# Ion energy window for displacing surface atoms but not bulk atoms

Argon ions strike a growing aluminium film. We look for the ion energies at which a head-on hit displaces a surface atom while every atom in the bulk keeps its site. Cover the lines below each **Predict** prompt and commit to an answer before you read on.

## The model and the claim

An ion of mass $m$ arrives with kinetic energy $E$, measured at impact. It meets film atoms of mass $M$. The premises shared by both derivations are:

- Collisions are binary and non-relativistic, and each struck atom is at rest beforehand.
- During a collision, the forces from neighbouring atoms are left out.
- Between collisions, a moving particle may lose kinetic energy but does not gain any.
- An atom that receives energy $T$ is displaced if $T$ exceeds its threshold and stays if $T$ is below it. The threshold is $E_{\text{surface}}$ at the surface and $E_{\text{bulk}}$ in the bulk, with $E_{\text{surface}}<E_{\text{bulk}}$. The case of equality is left out of the count.

The claim is that the window is

$$\frac{E_{\text{surface}}}{L}<E<\frac{E_{\text{bulk}}}{L},\qquad L=\frac{4mM}{(m+M)^2}.$$

**Predict:** should the thresholds be divided by $L$ or multiplied by it?

The thresholds refer to energy received by the film atom, whereas $E$ is energy carried by the ion. If the atom receives $LE$, the condition $LE>E_{\text{surface}}$ gives a division. What remains is to prove that a head-on hit transfers $LE$, and that no bulk atom receives more. Derivation 1 does this for all recoil directions, derivation 2 for head-on collisions.

## Derivation 1: balance before and after

This route compares the momenta before and after the collision and does not follow the motion in between.

**Step 1: write the balances.** Let the ion have momentum $\mathbf p$ before the collision, and let the struck atom leave with momentum $\mathbf q$, at angle $\varphi$ to $\mathbf p$. Conservation of momentum leaves the ion with $\mathbf p-\mathbf q$. In an elastic collision kinetic energy is conserved too:

$$\frac{p^2}{2m}=\frac{|\mathbf p-\mathbf q|^2}{2m}+\frac{q^2}{2M}.$$

**Predict:** after the square is expanded, which term cancels?

**Step 2: solve for the recoil momentum.** With $|\mathbf p-\mathbf q|^2=p^2-2pq\cos\varphi+q^2$, the term $p^2/2m$ cancels, and

$$\frac{pq\cos\varphi}{m}=\frac{q^2}{2}\left(\frac1m+\frac1M\right).$$

The root $q=0$ means that nothing was struck. Dividing by $q$ gives the other root:

$$q=\frac{2M}{m+M}\,p\cos\varphi .$$

Since $q$ is positive, $\cos\varphi$ is positive: the struck atom moves into the forward half-space.

**Step 3: convert to energy.** The energy received is

$$T=\frac{q^2}{2M}=\frac{2M}{(m+M)^2}\,p^2\cos^2\varphi .$$

Insert $p^2=2mE$:

$$T=\frac{4mM}{(m+M)^2}\,E\cos^2\varphi=LE\cos^2\varphi .$$

**Predict:** which recoil direction receives the most energy?

The largest value belongs to $\varphi=0$, the head-on collision, where $T=LE$. For every other direction $T<LE$.

**Step 4: the lower edge.** The incoming ion hits a surface atom head-on with its full energy. The atom is displaced if $LE>E_{\text{surface}}$, that is, if $E>E_{\text{surface}}/L$.

**Step 5: the upper edge.** A bulk atom can be struck by the ion or by a film atom already in motion.

*Struck by the ion.* The ion gives energy to atoms at rest and gains none between collisions, so its energy never exceeds $E$. The transfer is at most $LE$.

*Struck by a moving film atom.* **Predict:** what is the transfer factor for two equal masses?

Setting $m=M$ gives $4M^2/(2M)^2=1$. A moving film atom can hand over all its energy, but no more. The first atom set in motion by the ion has at most $LE$, so the atom it strikes has at most $LE$, and so on down the chain.

Each bulk atom therefore receives at most $LE$. If $LE<E_{\text{bulk}}$, all of them stay, and this condition is $E<E_{\text{bulk}}/L$. Together with step 4, this is the window.

The upper edge cannot be raised within the model when nothing is lost between collisions. A surface atom driven head-on into the atom below passes on its whole energy $LE$, and for $E>E_{\text{bulk}}/L$ that displaces the bulk atom.

## Derivation 2: follow the force through the collision

Now we drop the balances and solve Newton's equation for a head-on collision. The ion is at $x$, the atom at $X>x$, and the separation is $r=X-x$. Take an exponential repulsion: the atom is pushed forward, and the ion backward, by

$$F=\frac{A}{a}\,e^{-r/a},$$

with strength $A>0$ and range $a>0$. The ion comes in at speed $v$.

**Step 1: the equation for the separation.** From $M\ddot X=F$ and $m\ddot x=-F$,

$$\ddot r=\ddot X-\ddot x=F\left(\frac1M+\frac1m\right)=\frac{F}{\mu},\qquad \mu=\frac{mM}{m+M}.$$

**Predict:** the separation shrinks at rate $v$ long before the collision. What function could turn $\dot r=-v$ smoothly into a positive value?

**Step 2: solve it.** Put $t=0$ at closest approach and try

$$r(t)=r_0+2a\ln\cosh\frac{vt}{2a}.$$

Its derivatives are

$$\dot r=v\tanh\frac{vt}{2a},\qquad \ddot r=\frac{v^2}{2a}\,\frac{1}{\cosh^2(vt/2a)} .$$

The force along this path is

$$F=\frac Aa\,e^{-r_0/a}\,\frac{1}{\cosh^2(vt/2a)} .$$

Both sides of $\mu\ddot r=F$ have the same time dependence. They agree if $A\,e^{-r_0/a}=\mu v^2/2$, which fixes $r_0$. The condition $\dot r\to-v$ for $t\to-\infty$ is met as well.

**Step 3: integrate the push on the atom.** The atom starts at rest, so its speed at time $t$ is

$$\dot X(t)=\frac1M\int_{-\infty}^{t}F\,dt'=\frac{\mu v^2}{2aM}\int_{-\infty}^{t}\frac{dt'}{\cosh^2(vt'/2a)} .$$

The integral is $(2a/v)\,[1+\tanh(vt/2a)]$, and thus

$$\dot X(t)=\frac{m}{m+M}\,v\left[1+\tanh\frac{vt}{2a}\right].$$

**Predict:** at closest approach, what fraction of its final kinetic energy does the atom have?

At $t=0$ the bracket is 1, and for $t\to\infty$ it tends to 2. The atom has half its final speed and therefore one quarter of its final energy. The other three quarters arrive while the particles separate.

**Step 4: the final speed.** The range $a$ and the strength $A$ have dropped out:

$$V=\frac{2m}{m+M}\,v .$$

**Step 5: the lower edge, found from speeds.** A surface atom is displaced if $V$ exceeds $\sqrt{2E_{\text{surface}}/M}$. The ion speed must then satisfy

$$v>\frac{m+M}{2m}\sqrt{\frac{2E_{\text{surface}}}{M}} .$$

**Predict:** square this and multiply by $m/2$. What appears?

$$E=\frac{mv^2}{2}>\frac m2\,\frac{(m+M)^2}{4m^2}\,\frac{2E_{\text{surface}}}{M}=\frac{(m+M)^2}{4mM}\,E_{\text{surface}}=\frac{E_{\text{surface}}}{L}.$$

**Step 6: the upper edge.** The same steps with $E_{\text{bulk}}$ show that an ion of energy below $E_{\text{bulk}}/L$ gives a bulk atom less than $E_{\text{bulk}}$ in a head-on hit. An earlier collision does not help the ion: its final velocity is

$$v-\frac{M}{m}V=\frac{m-M}{m+M}\,v,$$

whose magnitude is below $v$.

For a film atom striking another film atom, apply the same force law with equal masses. Step 4 then gives $V=v$: the speed is handed on unchanged. A chain of head-on hits therefore delivers no more than the first atom received. If all collisions are head-on, all bulk atoms stay for $E<E_{\text{bulk}}/L$.

## Numbers for argon ions on a model aluminium film

Take $m=$ 39.95 amu for argon and $M=$ 26.98 amu for aluminium. The thresholds are assumed parameters of the model: $E_{\text{surface}}=$ 10 eV and $E_{\text{bulk}}=$ 20 eV. The resulting window belongs to this model film.

The transfer factor is $L=$ 0.962. The window runs from 10.4 eV to 20.8 eV. In terms of ion speed, it runs from 7.08 km/s to 10.0 km/s.

**Predict:** does an argon ion of 15 eV lie inside?

It does. A head-on hit transfers 14.4 eV, which is above the assumed surface threshold and below the assumed bulk threshold.

Derivation 1 also tells us how far from head-on the hit may be. A surface atom is displaced if $\cos^2\varphi>E_{\text{surface}}/(LE)$. At this energy the recoil direction must lie within 33.7° of the ion's incoming direction.

## What each route assumes

Both routes use the shared premises listed at the start. They differ in what they add.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| What describes the collision? | Conservation of momentum and kinetic energy | Newton's equation with equal and opposite forces |
| Is a force law needed? | No | Yes, an exponential repulsion |
| Is elasticity a premise? | Yes | No, it follows from the solution |
| Which directions are covered? | All recoil directions | Head-on collisions |
| What else does it give? | The angular factor $\cos^2\varphi$ | The speed of the atom at each instant |

**Predict:** where in derivation 2 can you read off that the collision is elastic?

Look at $\dot r=v\tanh(vt/2a)$. The relative speed tends to $v$ both long before and long after the collision. The kinetic energy of the relative motion, $\mu\dot r^2/2$, is thus restored. The opposite forces leave the motion of the centre of mass unchanged, so the total kinetic energy is restored too.

The upper edge also has a different reach in the two routes. Derivation 1 protects bulk atoms against hits from any direction. Derivation 2 protects them against head-on hits.

## Check yourself

**Problem 1.** Replace argon by xenon ions of mass 131.29 amu, with the same assumed thresholds. Does an ion of 15 eV displace a surface atom?

*Answer.* The transfer factor is now 0.566, and a head-on hit transfers 8.48 eV. This is below the surface threshold, so the atom stays. The two windows are:

| Ion | $L$ | Lower edge (eV) | Upper edge (eV) |
|---|---|---|---|
| Argon | 0.962 | 10.4 | 20.8 |
| Xenon | 0.566 | 17.7 | 35.4 |

**Problem 2.** A beam contains both ions at one common energy. Which energies satisfy both windows?

*Answer.* The common energy must exceed the larger lower edge and stay below the smaller upper edge. It lies between 17.7 eV and 20.8 eV.

**Problem 3.** For fixed thresholds, which ion mass puts the window at the lowest energies? Does the ratio of its edges change with ion mass?

*Answer.* Write

$$1-L=\left(\frac{m-M}{m+M}\right)^2 .$$

The right-hand side is zero for $m=M$ and positive otherwise. Hence $L$ reaches its largest value, 1, for equal masses, and both edges are then lowest: they equal the thresholds themselves. The ratio of the edges is $E_{\text{bulk}}/E_{\text{surface}}$ for every ion mass, because $L$ cancels.

Both edges of the window are lowest at $m=M$ and rise for lighter and heavier ions, so the window between them also becomes wider in energy. The curves show the edges against ion mass for the aluminium film, $M=$ 26.98 amu, with the assumed thresholds held at 10 eV and 20 eV. Argon lies close to the minimum, xenon well up the heavy side.

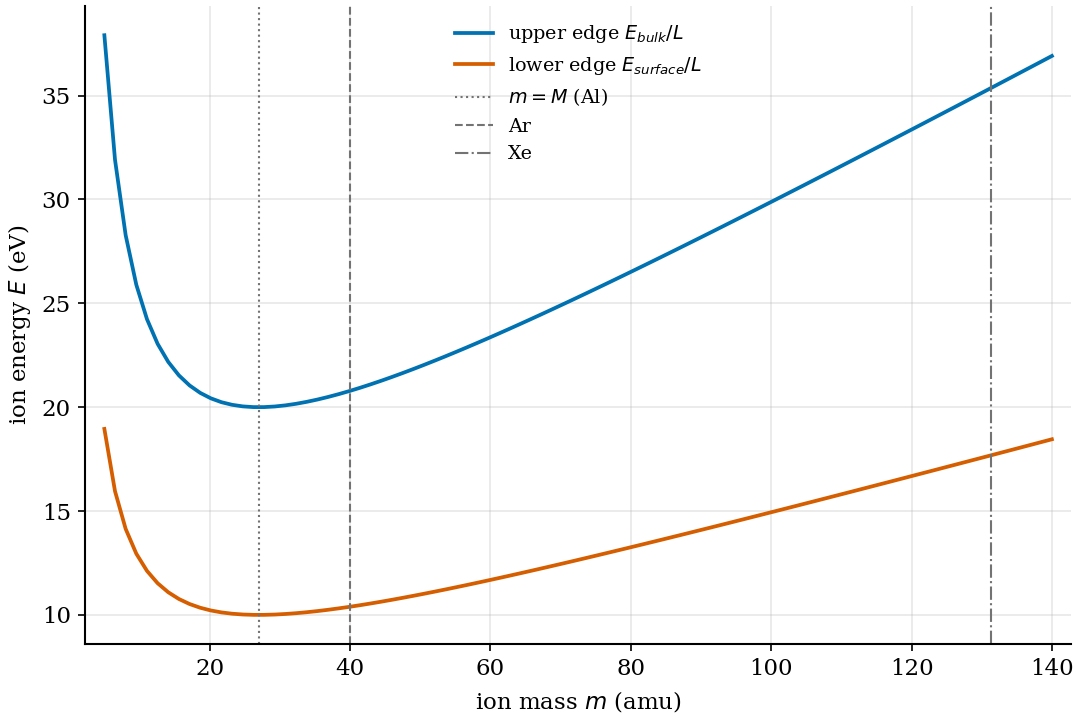

